# A uniform field in an extended system: breakdown of the density mapping

**Conventions.** We use SI units and treat $N$ nonrelativistic electrons of mass $m$ and charge $-e$, with $e>0$. The Hamiltonian is

$$H(t)=\sum_{i=1}^N\left[\frac{(\mathbf p_i+e\mathbf A(t))^2}{2m}+v(\mathbf r_i,t)\right]+U ,\qquad \mathbf A(t)=-\int_0^t\mathbf E(t')\,dt' . \tag{1}$$

Here $v$ is a potential energy, $U$ is a translation-invariant pair interaction, and $\mathbf E(t)$ is a spatially uniform electric field. The force on an electron is $-\nabla v-e\mathbf E$. The model contains no magnetic field. The particle current density $\mathbf j$ is the expectation value of

$$\hat{\mathbf j}(\mathbf r)=\frac1{2m}\sum_i\{\mathbf p_i+e\mathbf A,\ \delta(\mathbf r-\mathbf r_i)\},$$

where the braces denote the anticommutator. It obeys the continuity equation $\partial_t n+\nabla\cdot\mathbf j=0$ with the density $n$. The charge current density is $\mathbf J=-e\mathbf j$.

A *periodic system* is a box of volume $V$ with periodic boundary conditions and a neutralising background; for a crystal the box holds a whole number of cells. The zero-wave-vector component of the Coulomb interaction is left out of $U$, so that $\mathbf E$ is the total macroscopic field in the box. An overbar denotes the average over the box.

We compare two evolutions that start at $t=0$ from the same state $\Psi_0$, whose density $n_0(\mathbf r)$ is smooth and positive. The symbol $\Delta$ denotes the first evolution minus the second. Wherever time derivatives at $t=0$ are used, the potentials and fields are taken to equal their Taylor series in $t$ on an interval starting at $t=0$, and the wave functions to possess the derivatives that appear.

## Problem 1. The Runge–Gross argument and its surface term

Let $\mathbf A=0$ in both evolutions, and let $k$ be the lowest order for which

$$w(\mathbf r)=\partial_t^k\,\Delta v(\mathbf r,t)\big|_{t=0}$$

is not constant in space. Find the leading differences of the currents and of the densities. Give a condition under which the densities must differ.

**Solution.** The spatially constant terms of lower order multiply the wave function by a phase, and we remove them. Subtracting the two Schrödinger equations then gives

$$\Delta\Psi=-\frac{i}{\hbar}\,\frac{t^{k+1}}{(k+1)!}\,\hat w\,\Psi_0+O(t^{k+2}),\qquad \hat w=\sum_i w(\mathbf r_i).$$

The derivative of order $k+1$ of $\Delta\mathbf j$ at $t=0$ is therefore $(i/\hbar)\langle\Psi_0|[\hat w,\hat{\mathbf j}]|\Psi_0\rangle$. With $[w,\mathbf p]=i\hbar\nabla w$ this becomes

$$\partial_t^{k+1}\Delta\mathbf j\big|_0=-\frac{n_0}{m}\nabla w . \tag{2}$$

Since $\nabla w$ does not vanish identically, the currents differ. This step is local and needs no condition at a boundary. The continuity equation turns it into

$$\partial_t^{k+2}\Delta n\big|_0=\frac1m\nabla\cdot(n_0\nabla w). \tag{3}$$

It remains to decide whether the right side of (3) can vanish everywhere. Multiply (3) by $mw$, integrate over a region $\Omega$ and apply the divergence theorem:

$$m\int_\Omega w\,\partial_t^{k+2}\Delta n\big|_0\,d^3r=S-I, \tag{4}$$

with the surface term and the volume term

$$S=\oint_{\partial\Omega}n_0\,w\,\nabla w\cdot d\mathbf a,\qquad I=\int_\Omega n_0\,|\nabla w|^2\,d^3r .$$

The volume term is positive for a region in which $w$ varies. If $S=0$, the left side of (4) is negative, and the densities differ. This is the Runge–Gross theorem: under that condition the density and the initial state determine the potential up to a function of time.

The condition is met in two cases. In a finite system where $n_0w\nabla w$ falls off faster than $1/r^2$, the term $S$ tends to zero as $\Omega$ grows. In a periodic system with a *periodic* $w$, we take the box for $\Omega$. The vector $n_0w\nabla w$ is then the same on opposite faces while the outward normals are opposite, so the contributions cancel. A lattice-periodic $w$ is included in this case.

## Problem 2. The surface term of a uniform field

Compare an evolution in the potential $v=eE(t)x$ with the field-free one. Let $\mathcal E$ be the first nonvanishing derivative of $E(t)$ at $t=0$, of order $k$, so that $w=e\mathcal Ex$.

(a) Evaluate $S$ and $I$ for an infinite gas of constant density $n_0$.

(b) Repeat for $w_q=(e\mathcal E/q)\sin qx$ in a periodic box whose length is a whole number of wavelengths, and examine $q\to0$.

(c) Repeat for $w=e\mathcal Ex$ and a slab, periodic along $y$ and $z$, whose density $n_0(x)$ decays exponentially outside its faces.

**Solution.** (a) The gradient is $\nabla w=e\mathcal E\,\hat{\mathbf x}$. For a region of any shape and of volume $V$, the divergence theorem gives $\oint x\,da_x=V$. Hence

$$S=n_0e^2\mathcal E^2\oint x\,da_x=n_0e^2\mathcal E^2V=I . \tag{5}$$

The ratio $S/I$ equals 1 for every region, so enlarging the region does not remove the surface term: the growth of $w$ with distance makes $S$ proportional to the volume. Adding a constant to $w$ changes nothing, because $\oint da_x=0$. Equation (4) reduces to $0=0$, in agreement with (3), whose right side is the divergence of a constant vector.

(b) Now $w_q$ is periodic, so $S=0$, and the mean of $\cos^2qx$ gives $I=n_0e^2\mathcal E^2V/2$. Equations (2) and (3) read

$$\partial_t^{k+1}\Delta j_x\big|_0=-\frac{n_0e\mathcal E}{m}\cos qx,\qquad \partial_t^{k+2}\Delta n\big|_0=-\frac{n_0e\mathcal E}{m}\,q\sin qx .$$

The density detects the field at each $q\neq0$. Let the box grow so that $q\to0$ at fixed $x$. Then $w_q\to e\mathcal Ex$, and the amplitude of the density signal vanishes in proportion to $q$, while that of the current stays constant.

(c) The exponential decay gives $S=0$, and (3) becomes

$$\partial_t^{k+2}\Delta n\big|_0=\frac{e\mathcal E}{m}\,\frac{dn_0}{dx}.$$

An integration by parts confirms (4):

$$e^2\mathcal E^2\int x\,\frac{dn_0}{dx}\,d^3r=-e^2\mathcal E^2N=-I .$$

The theorem holds for the slab, but at order $k+2$ the signal is confined to the places where $n_0$ varies. If the interior is flat, this leading signal lies at the faces, and these are absent from the infinite gas.

## Problem 3. A counterexample to all orders

Problem 2 shows that one Taylor coefficient of $\Delta n$ vanishes. To settle the question for all times, take periodic jellium, $v=0$, in an arbitrary field $\mathbf E(t)$. Let $\Psi_0$ be an eigenstate of the field-free Hamiltonian $H_0$, with energy $W_0$ and zero total momentum. Find $\Psi(t)$, $n$, $\mathbf j$ and the energy, and relate the solution to the potential $e\mathbf E\cdot\mathbf r$.

**Solution.** With the total momentum $\mathbf K=\sum_i\mathbf p_i$, the Hamiltonian (1) is

$$H(t)=H_0+\frac em\,\mathbf A\cdot\mathbf K+\frac{Ne^2A^2}{2m}.$$

Because $H_0\Psi_0=W_0\Psi_0$ and $\mathbf K\Psi_0=0$, the state $\Psi_0$ is an eigenstate of $H(t)$ at every instant. The solution of the Schrödinger equation is

$$\Psi(t)=e^{-i\theta(t)}\Psi_0,\qquad \hbar\theta(t)=W_0t+\frac{Ne^2}{2m}\int_0^tA^2\,dt' .$$

A state of zero total momentum is unchanged by a common translation of all electrons. Its density is therefore uniform, and so is the part of the current that contains $\mathbf p_i$. That part integrates to $\langle\mathbf K\rangle/m=0$ and hence vanishes. What remains is the term in $\mathbf A$:

$$n(\mathbf r,t)=\frac NV\equiv n,\qquad \mathbf j(t)=\frac{ne}{m}\mathbf A(t)=-\frac{ne}{m}\int_0^t\mathbf E(t')\,dt' . \tag{6}$$

The energy $W=\langle H\rangle$ follows from the eigenvalue of $H(t)$:

$$\frac{W-W_0}{V}=\frac{ne^2A^2}{2m}=\frac{mj^2}{2n}. \tag{7}$$

Its time derivative is $\mathbf J\cdot\mathbf E$, the power that the field delivers per unit volume. These results hold for any field strength and any translation-invariant $U$.

To pass to the scalar potential, define

$$\Psi_L=\exp\Big(\frac{ie}{\hbar}\mathbf A\cdot\sum_i\mathbf r_i\Big)\Psi .$$

The phase factor converts $\mathbf p_i+e\mathbf A$ into $\mathbf p_i$, and its time derivative supplies $-e\dot{\mathbf A}\cdot\sum_i\mathbf r_i$. Thus

$$i\hbar\,\partial_t\Psi_L=\Big(H_0+e\mathbf E\cdot\sum_i\mathbf r_i\Big)\Psi_L,\qquad \Psi_L(0)=\Psi_0 .$$

This is the potential of Problem 2, with the same $n$ and $\mathbf j$ as in (6). The function $\Psi_L$ acquires the phase $\exp(ieA_xL/\hbar)$ when one electron is moved along $x$ through the box length $L$, whereas $\Psi$ stays periodic. Equation (6) contains $N$ and $V$ through their ratio, so it carries over to the infinite gas at fixed density.

All fields $\mathbf E(t)$ thus produce the same density from the same initial state, and the map from fields to densities cannot be inverted. By (6) and (7), neither the current nor the absorbed energy is a functional of $n$ and $\Psi_0$. Inserting the leading term $A_x=-\mathcal E\,t^{k+1}/(k+1)!$ into (7) gives

$$W-W_0=\frac{I\,t^{2k+2}}{2m\,[(k+1)!]^2}+O(t^{2k+3}). \tag{8}$$

The volume term that $S$ cancels in (4) therefore measures the energy gained at short times.

The solution also applies to a Kohn–Sham gas, for which $U=0$, started from a determinant of plane waves with zero total momentum. That gas reproduces the interacting density with any uniform vector potential $\mathbf A_s(t)$. By (6) it reproduces the current if and only if $\mathbf A_s=\mathbf A$.

## Problem 4. A lattice does not repair the proof

Let $n_0(x)$ be nonconstant, with period $a$. Show that a uniform field alone changes the density. Then find a periodic function $u(x)$ such that $w=e\mathcal Ex+u(x)$ makes the right side of (3) vanish, and evaluate $S$ and $I$ over the box. Take $n_0=\bar n\,[1+b\cos(2\pi x/a)]$, with $0<b<1$, as an example.

**Solution.** For $u=0$ the right side of (3) is $(e\mathcal E/m)\,dn_0/dx$, which is not identically zero. To make it vanish we need $n_0\,dw/dx=C$, a constant. Since $u$ is periodic, the mean of $dw/dx$ must be $e\mathcal E$. This fixes $C$ and then $u$:

$$C=\frac{e\mathcal E}{\overline{n_0^{-1}}},\qquad u(x)=\int_0^x\left[\frac{C}{n_0(x')}-e\mathcal E\right]dx' .$$

The integrand has zero mean, so $u$ has period $a$. The volume term is $I=C^2V\,\overline{n_0^{-1}}$. Across the box $w$ rises by $e\mathcal EL$, and each of the two faces normal to $x$ has area $V/L$, so $S=Ce\mathcal EV$. Therefore

$$S=I=\frac{e^2\mathcal E^2V}{\overline{n_0^{-1}}} .$$

In the example $\overline{n_0^{-1}}=1/(\bar n\sqrt{1-b^2})$, and

$$S=I=\bar n\,e^2\mathcal E^2V\sqrt{1-b^2},$$

which tends to (5) as $b\to0$.

By (2), the leading current difference is proportional to the constant $-C/m$. It is uniform and accumulates no charge. For each $\mathcal E\ne0$ we have thus found a potential difference that leaves no trace in the density at order $k+2$, the order on which the proof rests. The argument of Problem 1 covers periodic potential differences, and it cannot be extended to the class that includes a linear part.

## Problem 5. Uniqueness restored by the mean current

In a periodic system let both $v(\mathbf r,t)$, periodic in the box, and $\mathbf E(t)$ differ between the two evolutions. Prove that the pair $n(\mathbf r,t)$, $\bar{\mathbf j}(t)$ determines $\mathbf E(t)$, and determines $v$ up to a function of time. Restate the result in terms of the polarisation and carry out the inversion for jellium.

**Solution.** Let $k$ be the lowest order at which $u=\partial_t^k\Delta v|_0$ is not constant or $\boldsymbol{\mathcal E}=\partial_t^k\Delta\mathbf E|_0$ is not zero. The periodic part contributes $-n_0\nabla u/m$ to $\partial_t^{k+1}\Delta\mathbf j|_0$, as in Problem 1. The vector potentials differ by

$$\Delta\mathbf A=-\boldsymbol{\mathcal E}\,\frac{t^{k+1}}{(k+1)!}+O(t^{k+2}).$$

This difference affects the wave function from order $t^{k+2}$ on, but it enters the current operator directly and contributes $-n_0e\boldsymbol{\mathcal E}/m$. Equations (2) and (3) therefore hold with

$$w=e\boldsymbol{\mathcal E}\cdot\mathbf r+u .$$

The gradient $\nabla w=e\boldsymbol{\mathcal E}+\nabla u$ is periodic. It does not vanish identically, because its mean is $e\boldsymbol{\mathcal E}$, and for $\boldsymbol{\mathcal E}=0$ the function $u$ is not constant. So $I>0$.

In $I$ we split one factor $\nabla w$ into its two parts and integrate the part with $u$ by parts. This produces no surface term, since $u\,n_0\nabla w$ is periodic:

$$I=e\boldsymbol{\mathcal E}\cdot\int n_0\nabla w\,d^3r-\int u\,\nabla\cdot(n_0\nabla w)\,d^3r .$$

With (2) and (3),

$$I=-m\left[eV\,\boldsymbol{\mathcal E}\cdot\partial_t^{k+1}\Delta\bar{\mathbf j}\big|_0+\int u\,\partial_t^{k+2}\Delta n\big|_0\,d^3r\right]. \tag{9}$$

If both the densities and the mean currents agreed, the right side would vanish, in contradiction to $I>0$. This proves the statement. For $\boldsymbol{\mathcal E}=0$, equation (9) is the periodic case of Problem 1. In Problems 2(a) and 4 its second term vanishes, and the mean current supplies all of $I$.

The continuity equation cannot furnish $\bar{\mathbf j}$ from the density. In Fourier components it reads $\partial_tn_{\mathbf q}+i\mathbf q\cdot\mathbf j_{\mathbf q}=0$, which puts no condition on $\mathbf j_{\mathbf q=0}=\bar{\mathbf j}$.

Define the change of macroscopic polarisation since $t=0$ by

$$\mathbf P(t)=-e\int_0^t\bar{\mathbf j}(t')\,dt' .$$

The histories of $\mathbf P$ and $\bar{\mathbf j}$ determine each other, so the pair $n$, $\mathbf P$ serves equally well. For jellium, differentiating (6) gives the inverse map explicitly:

$$\mathbf E=-\frac{m}{ne}\frac{d\bar{\mathbf j}}{dt}=\frac{\ddot{\mathbf P}}{\varepsilon_0\omega_p^2},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m}, \tag{10}$$

where $\omega_p$ is the plasma frequency.

## Problem 6. The surface charge

A jellium film with faces normal to $x$ lies in a uniform applied field $E_{\rm ext}(t)$ along $x$. Adopt the following model: the interior stays uniform and neutral and obeys (10) with the field $E$ present there; the excess charge forms a sheet on each face; the field of the sheets is electrostatic. The sheets are uncharged and the electrons carry no current at $t=0$. Show that the surface charge carries the information that the interior density lacks.

**Solution.** Let $\sigma$ be the charge per area on the face with outward normal $+\hat{\mathbf x}$; the other face carries $-\sigma$. Charge conservation gives $\dot\sigma=J_x=\dot P$, and both $\sigma$ and $P$ start from zero, so $\sigma=P$. By Gauss's law the two sheets add the field $-\sigma/\varepsilon_0$ in the interior:

$$E=E_{\rm ext}-\frac{\sigma}{\varepsilon_0}.$$

Inserting this into (10) gives

$$\ddot\sigma+\omega_p^2\,\sigma=\varepsilon_0\omega_p^2\,E_{\rm ext},\qquad \sigma(0)=\dot\sigma(0)=0 . \tag{11}$$

The history $\sigma(t)$ yields the interior field $E=\ddot\sigma/(\varepsilon_0\omega_p^2)$ and, through (11), the applied field. Since $\sigma$ is part of the density of the whole film, that density determines the field, in agreement with Problem 2(c). Periodic boundary conditions remove the faces, and $\mathbf P$ or $\bar{\mathbf j}$ has to be kept as a separate variable in their place.

## Problem 7. A model metal under a terahertz pulse

Model a simple metal as jellium with the free-electron mass and an assumed density parameter $r_s$ = 4, defined by $n=3/[4\pi(r_sa_0)^3]$ with the Bohr radius $a_0$. All numbers below belong to this model. A single-cycle pulse along $x$ has the form

$$E_0\sin\omega t\quad\text{for }0\le t\le T=2\pi/\omega$$

and vanishes at other times. Its amplitude is $E_0$ = 100 V/cm and its frequency is $\omega/2\pi$ = 1 THz.

(a) Let the pulse be the macroscopic field in a periodic box, which stands for the interior of a long metal line. Find the density, current, energy and polarisation.

(b) Evaluate the surface and volume terms for this case.

(c) Let the same pulse be the applied field on the film of Problem 6, and compare the two interiors during the pulse.

**Solution.** The density is $n$ = 2.52 × 10²² cm$^{-3}$. This gives $\hbar\omega_p$ = 5.89 eV and $\omega_p/\omega$ = 1420. The pulse lasts $T$ = 1 ps.

(a) The vector potential is $A_x=-(E_0/\omega)(1-\cos\omega t)$. By (6) the density keeps its initial value, while

$$J_x=\frac{\varepsilon_0\omega_p^2E_0}{\omega}\,(1-\cos\omega t),\qquad P=\frac{\varepsilon_0\omega_p^2E_0}{\omega^2}\,(\omega t-\sin\omega t).$$

The current peaks at $t=T/2$. The electrons then drift along $-x$ with the speed $2eE_0/(m\omega)$ = 560 m/s, and $J_x$ = 2.26 × 10⁸ A/cm². By (7) the energy gained per electron at that moment is $2e^2E_0^2/(m\omega^2)$ = 8.91 × 10⁻⁷ eV.

At $t=T$ the vector potential is back to zero. The current vanishes, and the state is $\Psi_0$ up to a phase. The gas has meanwhile moved along $-x$ by $2\pi eE_0/(m\omega^2)$ = 0.280 nm. The charge carried through each unit cross-section is

$$P(T)=\frac{2\pi\varepsilon_0\omega_p^2E_0}{\omega^2},$$

or 1.13 C/m². The density has recorded none of this, whereas $\ddot P/(\varepsilon_0\omega_p^2)=E_0\sin\omega t$ returns the pulse, as (10) requires.

The change of density is a flat line at zero throughout the pulse, while the field, the current and the polarisation all vary; these three are plotted in units of their largest values, for $\omega/2\pi$ = 1 THz. The current peaks at $T/2$, where the field reverses, and returns to zero at $T$. The polarisation rises monotonically and is the only one of the four that ends away from its initial value.

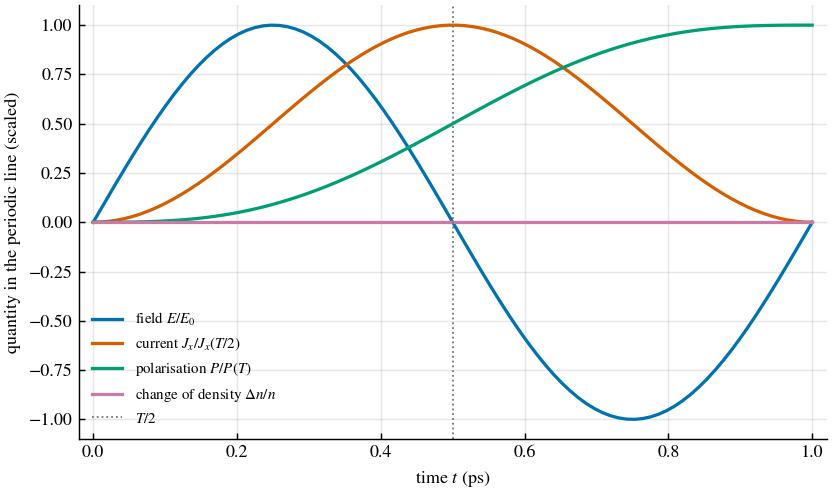

(b) The field starts linearly in time, so $k=1$ and $\mathcal E=E_0\omega$. Equation (5) gives

$$\frac SV=\frac IV=ne^2E_0^2\omega^2 .$$

By (8), the energy gained per volume starts as $t^4$ with the coefficient $I/[2m\,(2!)^2\,V]$ = 3.50 × 10⁵ J m$^{-3}$ ps$^{-4}$. The quantity $S/[2m\,(2!)^2\,V]$ has the same value, and the difference $S-I$ in (4) is zero.

(c) For $0\le t\le T$ the solution of (11) is

$$\sigma=\frac{\varepsilon_0E_0\,\omega_p^2}{\omega_p^2-\omega^2}\left(\sin\omega t-\frac{\omega}{\omega_p}\sin\omega_pt\right).$$

The interior field $E=E_{\rm ext}-\sigma/\varepsilon_0$ and the current $J_x=\dot\sigma$ are

$$E=E_0\,\frac{\omega\omega_p\sin\omega_pt-\omega^2\sin\omega t}{\omega_p^2-\omega^2},\qquad J_x=\frac{\varepsilon_0E_0\,\omega\,\omega_p^2}{\omega_p^2-\omega^2}\,(\cos\omega t-\cos\omega_pt).$$

Since $\omega_p>\omega$, bounding each sine and cosine by 1 in magnitude gives

$$|E|\le\frac{E_0\,\omega}{\omega_p-\omega},\qquad |J_x|\le\frac{2\varepsilon_0E_0\,\omega\,\omega_p^2}{\omega_p^2-\omega^2}.$$

The surface charge therefore follows $\varepsilon_0E_{\rm ext}(t)$, whose amplitude is 8.85 × 10⁻⁸ C/m², to within a fraction 7.02 × 10⁻⁴ of that amplitude. The two interiors compare as follows during the pulse.

| Interior quantity | Periodic line | Film |
|---|---|---|
| Change of density | 0 | 0 |
| Largest magnitude of $E$ (V/cm) | 100 | at most 0.0702 |
| Largest magnitude of $J_x$ (A/cm²) | 2.26 × 10⁸ | at most 111 |

The two interiors have the same density at all times, yet their peak currents differ by a factor of at least $(\omega_p^2-\omega^2)/\omega^2$ = 2.03 × 10⁶. In the film the field is fixed by the surface charge. In the periodic line the density is the same with and without the pulse, and the field is fixed by the mean current or, equivalently, by the polarisation.